# How much heat does the wrong target temperature lose?

A relaxation model of phonon transport pulls every mode towards a common target temperature, each mode at its own rate $1/\tau$. The target is a setting. $T$ matches the stored energy, while $\tilde T$ is chosen so that collisions neither create nor destroy energy. A second setting is which of the two is read out as the result.

The test is steady heating of amplitude $Q$, varying as $\cos(qx)$, in a model crystal at 300 K with one sound speed $v$ and heat shared among modes in proportion to their heat capacity. A temperature amplitude $A$ gives the apparent conductivity $Q/(q^2A)$.

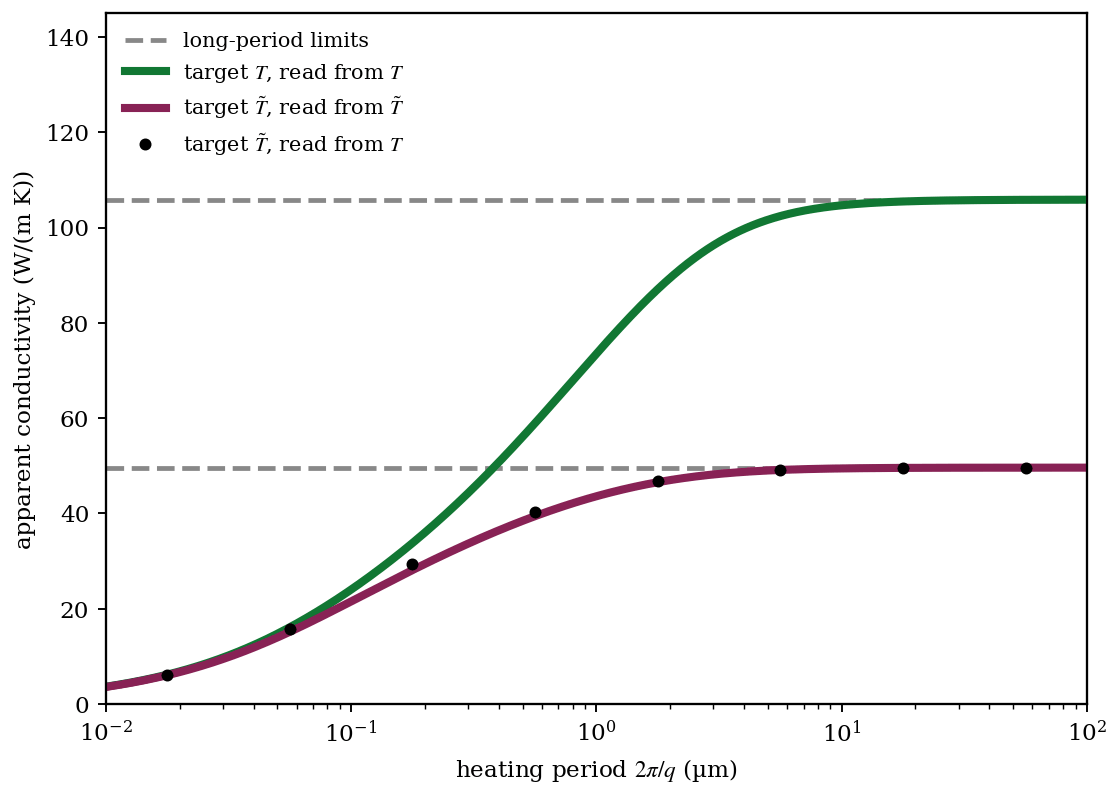

**Readings.** At the right edge, green levels off at $106\pm1$ W/(m K) and dark red at $49.5\pm1$ W/(m K). The black points lie on the dark red plateau, so the split comes from the target and not from the readout.

**Missing heat.** At long periods both versions carry heat by Fourier's law with the same true conductivity, the lower plateau. For equal $Q$, the green solution has the smaller temperature amplitude, and its flux is smaller in the same ratio. The share of the supplied heat that it transports is

$$\frac{49.5}{106}=0.47\pm0.01 .$$

The other $0.53\pm0.01$ is removed by the collision term. Lengthening the period does not recover it, since the green curve is flat there.

**Spread of lifetimes.** The same two readings reveal something about the phonons. Multiply each mode's faulty balance by its $\tau$ and sum. The collision term drops out, but the source gains a factor $\tau$ and so does the transport term. With averages weighted by heat capacity, the plateau ratio becomes

$$\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}=\frac{106}{49.5}=2.14\pm0.05 .$$

Subtracting 1 gives the relative variance, so the standard deviation of the lifetimes is

$$\frac{\sigma_\tau}{\langle\tau\rangle}=\sqrt{1.14}=1.07\pm0.02 .$$

The lifetimes scatter by about as much as their own mean. With a single lifetime for all modes, the plateaus would coincide and the choice of target would not matter.

**A period at which the fault hides.** Follow the green curve down to the lower dashed line and read the period below the crossing. There the faulty setting returns exactly the bulk conductivity. Two effects offset each other: long-path phonons carry less heat than Fourier's law assigns to them, which lowers the apparent value, and the lost energy raises it. The dark red curve at that same period shows what the energy-conserving model gives. A code checked against the bulk value at this one period would pass; a second run at a period ten times longer would expose it.